Core pinning force and the ceiling on Jc: margin comments

The statement. A non-superconducting column of radius about ξ saves a vortex the energy u ~ (Bc²/2μ₀)πξ² = ε₀/4 per length. It holds the vortex up to a current density Jc ~ u/(Φ₀ξ), about 0.3 of the depairing current density J₀. A small void of volume V exerts a force of up to f_p ~ (Bc²/2μ₀)V/ξ.

Route A obtains this from the free energy that the defect cuts out of the vortex. Route B obtains it from the currents that the defect deflects.

COMMON GROUND

1. On the symbols.

Units are SI. Φ₀ = h/2e is the flux quantum, λ the penetration depth, ξ the Ginzburg–Landau coherence length and Bc the thermodynamic critical field. Write

w₀ = Bc²/2μ₀,   ε₀ = Φ₀²/(4πμ₀λ²).

Here w₀ is the condensation energy per volume, and ε₀ is an energy per length, not the permittivity. The vortex is straight, its flux points along +z, and ρ is the distance from its axis. A current density J from other sources exerts on it the Lorentz force Φ₀ J × ẑ per length, so a current along +y pushes it along +x. Jc is the largest applied current density at which the defect can balance this push. The defect is an insulator, and λ is taken large compared with ξ, with the defect's radius and with its distance from the vortex.

2. On the equals sign in "= ε₀/4".

Write the order parameter as η exp(iθ), with η = 1 in the uniform state. Let k = ∇θ − 2πA/Φ₀, where A is the vector potential and the sign of θ is chosen so that the current runs along k. The Ginzburg–Landau free-energy density, counted from the uniform superconducting state and without the magnetic field energy, is

w = (ε₀/2π)[(∇η)² + η²k²] + w₀(1 − η²)².   (1)

The current density is

J = −∂w/∂A = (2ε₀/Φ₀)η²k,   (2)

which for η = 1 is London's relation with penetration depth λ. Varying η at k = 0 gives (ε₀/4πw₀)∇²η + η − η³ = 0. The coefficient of ∇²η defines ξ², so

w₀πξ² = ε₀/4,   (3)

or equivalently Bc = Φ₀/(2√2 πλξ). This equality follows from the definition of ξ. The physics of pinning lies in the sign "~" that precedes it.

3. On the yardstick J₀.

For a uniform current, minimising (1) over η at fixed k gives η² = 1 − k²ξ². Then (2) reads J = (2ε₀/Φ₀)k(1 − k²ξ²). A faster flow depletes the condensate, and J peaks at kξ = 1/√3, where

J₀ = 4ε₀/(3√3 Φ₀ξ).   (4)

No uniform superconducting state carries more. If an energy ε₀/4 per length is lost over a distance ξ, the balancing current density is ε₀/(4Φ₀ξ), and

Jc/J₀ ~ 3√3/16 = 0.325.   (5)

Both λ and ξ have cancelled. The depth ε₀/4 and the distance ξ are so far guesses, and the two routes replace them by calculations.

ROUTE A: THE ENERGY CUT OUT OF THE VORTEX

4. On "the core".

A force is a slope, so the core needs a shape. Take θ equal to the azimuthal angle about the vortex. For ρ ≪ λ the vector potential drops out of k, leaving |k| = 1/ρ. Use the trial amplitude

η² = ρ²/(ρ² + a²),   q ≡ 1 − η² = a²/(ρ² + a²),

with a width a still to be found. Then (dη/dρ)² = q³/a² and η²/ρ² = q/a². Integrate (1) over the plane, out to a radius L ≫ a that does not depend on a. The flow term, the amplitude-gradient term and the condensation term give, in that order,

E = ε₀[ln(L/a) + 1/4 + a²/(4ξ²)].

Setting dE/da = 0 gives a = √2 ξ. With this width ε₀/2π = w₀a², by (3), and the energy density of the vortex becomes

w(ρ) = w₀(q + q² + q³).   (6)

The term q is the kinetic energy of the circulating current, q² the lost condensation energy and q³ the cost of bending the amplitude. On the axis each equals w₀, and each falls monotonically outward.

5. On "saves".

Let the defect occupy a region D. It has no condensate, so it costs w₀ per volume wherever the vortex is, and this constant exerts no force. What changes with the vortex position is the part of (6) that falls inside D and need not be paid. Keep η and θ outside D as they are without the defect; call this the frozen profile. The interaction energy is then

U = −∫_D w dV.   (7)

For a column parallel to z the integral runs over the cross-section, and U is an energy per length. Since w is positive and largest on the axis, the defect attracts the vortex.

6. On the depth u.

Centre a column of radius R on the vortex. Change variable with 2πρ dρ = −πa² dq/q², and note that w₀πa² = ε₀/2. With Q = a²/(R² + a²),

u = (ε₀/2)[ln(1/Q) + (1 − Q) + (1 − Q²)/2].   (8)

The middle term is the condensation energy. For R ≪ ξ it reduces to w₀πR², and carrying this form up to R = ξ produces the ε₀/4 of the statement. The other two terms each tend to the same w₀πR², so they belong in the count.

At R = ξ, Q = 2/3. The condensation term is ε₀/6, the flow term is (ε₀/2)ln(3/2), and the amplitude term is 5ε₀/36. Their sum is u = 0.508 ε₀, about twice ε₀/4.

7. On dividing by ξ.

Put the column at the origin and the vortex at x = s, y = 0. The restoring force per length is F = dU/ds. Since w depends on x − s, the s derivative in (7) is minus an x derivative, and the divergence theorem turns the area integral into one round the rim:

F(s) = R ∫ w cos φ dφ,   φ from 0 to 2π.

On the rim ρ² = R² + s² − 2Rs cos φ, so q = 1/(α − β cos φ), with

α = 1 + (R² + s²)/a²,   β = 2Rs/a²,   Δ = α² − β².

From ∫ q dφ = 2π/√Δ follows ∫ q cos φ dφ = (2π/β)(α/√Δ − 1). The integrals with q² and q³ follow by differentiation, since q² = −∂q/∂α and q³ = ½ ∂²q/∂α². Together,

F(s) = πw₀R[(2/β)(α/√Δ − 1) + 2β/Δ^(3/2) + 3αβ/Δ^(5/2)].   (9)

F vanishes for a centred vortex and again far away. For R = ξ its maximum lies at s = 1.00 ξ and equals 0.270 ε₀/ξ. Balancing this against a uniform drive Φ₀J gives

Jc = 0.350 J₀   (route A, R = ξ).   (10)

This is within a tenth of the estimate (5). The well is deeper than ε₀/4, but it is also wider than ξ: depth divided by greatest slope is 1.88 ξ.

8. On "ceiling".

By (8) the depth keeps growing with R, logarithmically. The force does not keep pace. For a cross-section of any shape, place the vortex at the origin; the x component of the force is then, apart from its sign, the integral of ∂w/∂x over D. Because w falls with ρ, ∂w/∂x has one sign for x < 0 and the other for x > 0. The integral is therefore largest in magnitude when D fills one half-plane and none of the other. Doing the x integral first leaves w integrated along the line x = 0:

F ≤ ∫ w dy = w₀a(π + π/2 + 3π/8) = (15√2/32) ε₀/ξ.

The three terms come from q, q² and q³. Dividing by Φ₀ and by (4),

Jc ≤ (45√6/128) J₀ = 0.861 J₀.   (11)

The bound holds in each slice of constant z, so it covers any arrangement of insulating defects along a straight vortex with the frozen profile. The force is bounded because w is at most 3w₀ and falls as 1/ρ² outside the core, so its integral along a line converges although its integral over the area grows logarithmically.

9. On the small void.

If the void is small compared with ξ in every direction, w is constant across it to leading order, and (7) becomes U = −V w(s). The restoring force is now a force on the whole line, not a force per length:

f(s) = −V dw/ds = w₀V (2s/a²) q²(1 + 2q + 3q²),   (12)

with q evaluated at ρ = s. The condensation term alone contributes 4w₀V s q³/a². This peaks at s = a/√5 with the value (25√10/108) w₀V/ξ = 0.732 w₀V/ξ. The whole of (12) peaks at s = 0.604 ξ, where

f_p = 2.09 w₀V/ξ.   (13)

The length in the denominator is ξ and not the size of the void, because the void samples the slope of w, and w varies on the scale of the core.

ROUTE B: THE CURRENTS DEFLECTED BY THE DEFECT

10. On doing without a core profile.

Set η = 1 throughout the superconductor. At distances small compared with λ, (2) becomes J = (2ε₀/Φ₀)∇θ. Charge conservation gives ∇²θ = 0, and since no current enters an insulator, the normal derivative of θ vanishes on the defect. This is a problem in potential flow. A free vortex carries the counterclockwise current density

J = 2ε₀/(Φ₀ρ).   (14)

The defect adds a correction to this flow, and the pinning force is the Lorentz force of that correction, evaluated at the vortex. The core enters through one premise: the vortex counts as a separate line when its axis is at least a distance d from the defect's surface. The cutoff d is of order ξ, and we take d = ξ unless another value is named.

11. On the two images.

Put the column of radius R at the origin and the vortex at x = s > R. The streamlines of a vortex are the level lines of ln ρ. Add an antivortex at x = R²/s and a vortex at the origin, and let ρ₁ and ρ₂ be the distances from these two images. The streamlines are now the level lines of ln(ρρ₂/ρ₁). On the rim ρ/ρ₁ = s/R and ρ₂ = R, so the rim is a streamline, as required.

The antivortex alone would satisfy the boundary condition. The central image is there to fix the phase winding round the column at zero, which is the state of a column whose single vortex has moved outside.

At the vortex the images produce a current along y,

J_y = (2ε₀/Φ₀)[1/s − 1/(s − R²/s)] = −(2ε₀/Φ₀) R²/[s(s² − R²)].

It is negative, so the Lorentz force points toward the column. Its magnitude per length, and the potential that vanishes at large s, are

F(s) = 2ε₀R²/[s(s² − R²)],   U(s) = ε₀ ln(1 − R²/s²).   (15)

For R = d = ξ the closest position is s = 2ξ. The work per length needed to remove the vortex from there is ε₀ ln(4/3) = 0.288 ε₀. The scale ε₀/4 has reappeared without any count of condensation energy. This work covers the part of the well outside the cutoff, whereas (8) is the depth at the centre.

12. On the current that does the pushing.

The applied current must also pass round the column. Let it be J along +y far away, and let r be the distance from the column's axis. The flow is the gradient of Jy(1 + R²/r²), which is harmonic and has zero radial derivative at r = R. At the vortex, on the x axis, the current density is J(1 + R²/s²). The vortex thus leaves on the side where the current is crowded.

Equating Φ₀J(1 + R²/s²) to (15) gives the applied current density that balances the attraction at distance s:

J(s) = 2ε₀R²s/[Φ₀(s⁴ − R⁴)].

The derivative of s/(s⁴ − R⁴) is −(3s⁴ + R⁴)/(s⁴ − R⁴)², which is negative. A current strong enough to move the vortex outward from the cutoff therefore carries it all the way out, and

Jc = 2ε₀R²(R + d)/{Φ₀[(R + d)⁴ − R⁴]}.   (16)

For R = d = ξ this is (4/15) ε₀/(Φ₀ξ), or

Jc = (√3/5) J₀ = 0.346 J₀   (route B, R = d = ξ).   (17)

This too is within a tenth of the estimate (5).

13. On "ceiling", a second time.

With s = R + d, factor s⁴ − R⁴ = d(s + R)(s² + R²). Then (16) becomes

Jc = [ε₀/(2Φ₀d)] × 4R²s/[(s + R)(s² + R²)].

Since s + R > 2R and s² + R² > 2Rs, the last factor is below 1, and it tends to 1 for R ≫ d. Hence

Jc < ε₀/(2Φ₀d) = (3√3/8)(ξ/d) J₀,   (18)

which is 0.650 J₀ for d = ξ. In this limit the rim acts as a flat wall. The antivortex lies at a distance 2d and pulls with ε₀/d per length, while the crowding doubles the drive. Widening the column further changes neither factor.

14. On the small void, a second time.

Take a spherical void of radius b ≪ s at the origin, and now let r be the distance from its centre. Across the void the phase gradient of the vortex is uniform to leading order and equals −ŷ/s. The harmonic phase with zero radial derivative at r = b is −(y/s)(1 + b³/2r³), so the void adds a dipole,

δθ = −b³y/(2sr³).

On the vortex line, at x = s and y = 0, its gradient along y is −b³/[2s(s² + z²)^(3/2)]. The Lorentz force per length is 2ε₀ times this gradient. The integral of (s² + z²)^(−3/2) over all z is 2/s², so the line is attracted with the total force

f(s) = 2ε₀b³/s³ = 6w₀Vξ²/s³.   (19)

The second form uses V = 4πb³/3 and (3). For b ≪ d the closest position is s = d, and

f_p = 6(ξ/d)³ w₀V/ξ.   (20)

This has the form of (13). The condensation energy appears in it through the identity (3), although the force was computed from currents.

THE TWO ROUTES IN NUMBERS

15. On "radius about ξ".

The table gives Jc/J₀ from the maximum of (9) and from (16). Its last line gives the ceilings (11) and (18).

R/ξ      route A      route B, d = ξ      route B, d = √2 ξ
1/2      0.138        0.195               0.093
1        0.350        0.346               0.190
2        0.573        0.480               0.296
4        0.709        0.563               0.373
large    0.861        0.650               0.459

In each column Jc rises with R, has passed half its ceiling by R = 2ξ, and stays below J₀. The fraction (5) describes a column with R near ξ; the ceiling for wider columns is a larger fraction of the same J₀.

The column radius R runs along the logarithmic axis of the figure, which shows Jc/J₀ from the maximum of (9) and from (16) with the cutoff held at d = ξ and at d = √2 ξ. Each curve climbs most steeply where R is of order ξ and then levels off below its own ceiling, 0.861, 0.650 and 0.459 respectively. Route A and route B with d = ξ cross close to R = ξ, where (10) and (17) are evaluated; route B gives the larger Jc for thinner columns and route A for wider ones.

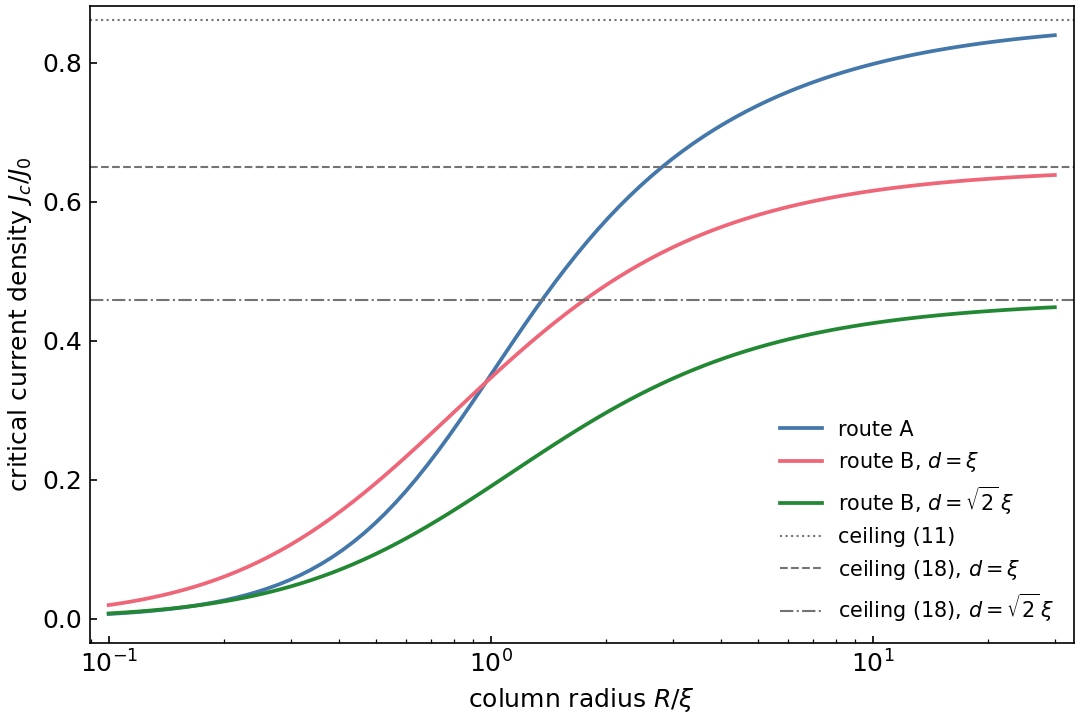

16. On a BaZrO₃ nanorod in a YBa₂Cu₃O₇ film.

Model the rod as an insulating cylinder parallel to the vortex, and the film as an isotropic superconductor, thick compared with λ, with the assumed values λ = 150 nm and ξ = 2 nm. Take R = ξ. With the BaZrO₃ lattice constant of 4.191 Å (compiled value, Evaestov 2010), the rod is 9.5 cells across. The results that follow belong to this model.

The scales are Bc = 0.776 T, ε₀ = 75.1 meV/nm and J₀ = 2.24 × 10⁸ A/cm². The estimate ε₀/4 is 18.8 meV/nm, and the depth (8) is 38.2 meV/nm. Route A gives a greatest force per length of 0.00162 N/m and Jc = 7.85 × 10⁷ A/cm². Route B gives Jc = 7.76 × 10⁷ A/cm².

A spherical void with the volume of one BaZrO₃ cell, V = 0.0736 nm³, has b = 0.13 ξ and w₀V/ξ = 8.81 × 10⁻¹⁵ N. Its greatest force is 1.84 × 10⁻¹⁴ N by (13) and 5.29 × 10⁻¹⁴ N by (20) with d = ξ. In route A, a piece of the rod of length ξ pulls as hard as 180 such voids, each at its best distance.

WHAT EACH ROUTE ASSUMES

17. Premises of both.

The superconductor is an isotropic continuum with a local relation between current and phase gradient, and λ is large compared with ξ, R and s. The defect is insulating, has a sharp boundary and leaves λ and ξ unchanged in the material round it. The vortex is straight and interacts with no other vortex and no outer surface. Escape is decided by a static balance of forces, without thermal activation. To read Jc as the critical current density of a sample, each vortex must lie on a column of its own along its whole length. For voids the result is the force of a single void; no sum over many is made.

18. Premises of route A.

The free energy is the Ginzburg–Landau expansion (1), whose premises are a small order parameter and slow spatial variation, as near the transition temperature. No energy is assigned to the defect's surface. The amplitude is restricted to the trial family of comment 4. Amplitude and phase are frozen, so neither adjusts to the defect or to the applied current, and the drive is the undeflected Φ₀J. In return the force is finite at every distance and no cutoff is needed. The numbers in (10), (11) and (13) rest on these premises.

The effect of freezing the phase can be read off far from the defect. For s ≫ ξ, (6) tends to 2w₀ξ²/s². Route A then gives the force 4w₀Vξ²/s³ for a void and, if also s ≫ R, ε₀R²/s³ for a column. Route B gives 6w₀Vξ²/s³ and 2ε₀R²/s³. The power of s is the same, and the factors 3/2 and 2 are the contribution of the deflected flow that route A leaves out.

19. Premises of route B.

The amplitude is fixed at η = 1, so currents superpose and the boundary condition on the defect is met. The column holds no further flux quantum, and the void is spherical. The energy of the core is taken as independent of position for distances beyond d, and d is supplied from outside the method.

The choice of d matters. At ρ = ξ the current (14) is (3√3/2)J₀, above the maximum (4), so keeping η = 1 down to that radius is a premise and not a consequence of (1). Another choice is the radius at which the kinetic energy density ε₀/(2πρ²) equals w₀, which gives d = √2 ξ. It changes the fraction in (17) from 0.346 to 0.190 and the coefficient in (20) from 6 to 2.12. The closeness of (10) and (17) therefore depends on taking d = ξ. For any fixed ratio d/ξ, route B shares with route A the forms u ∝ ε₀ and Jc ∝ J₀ at R = ξ, a ceiling on Jc that is independent of R, and f_p ∝ (Bc²/2μ₀)V/ξ.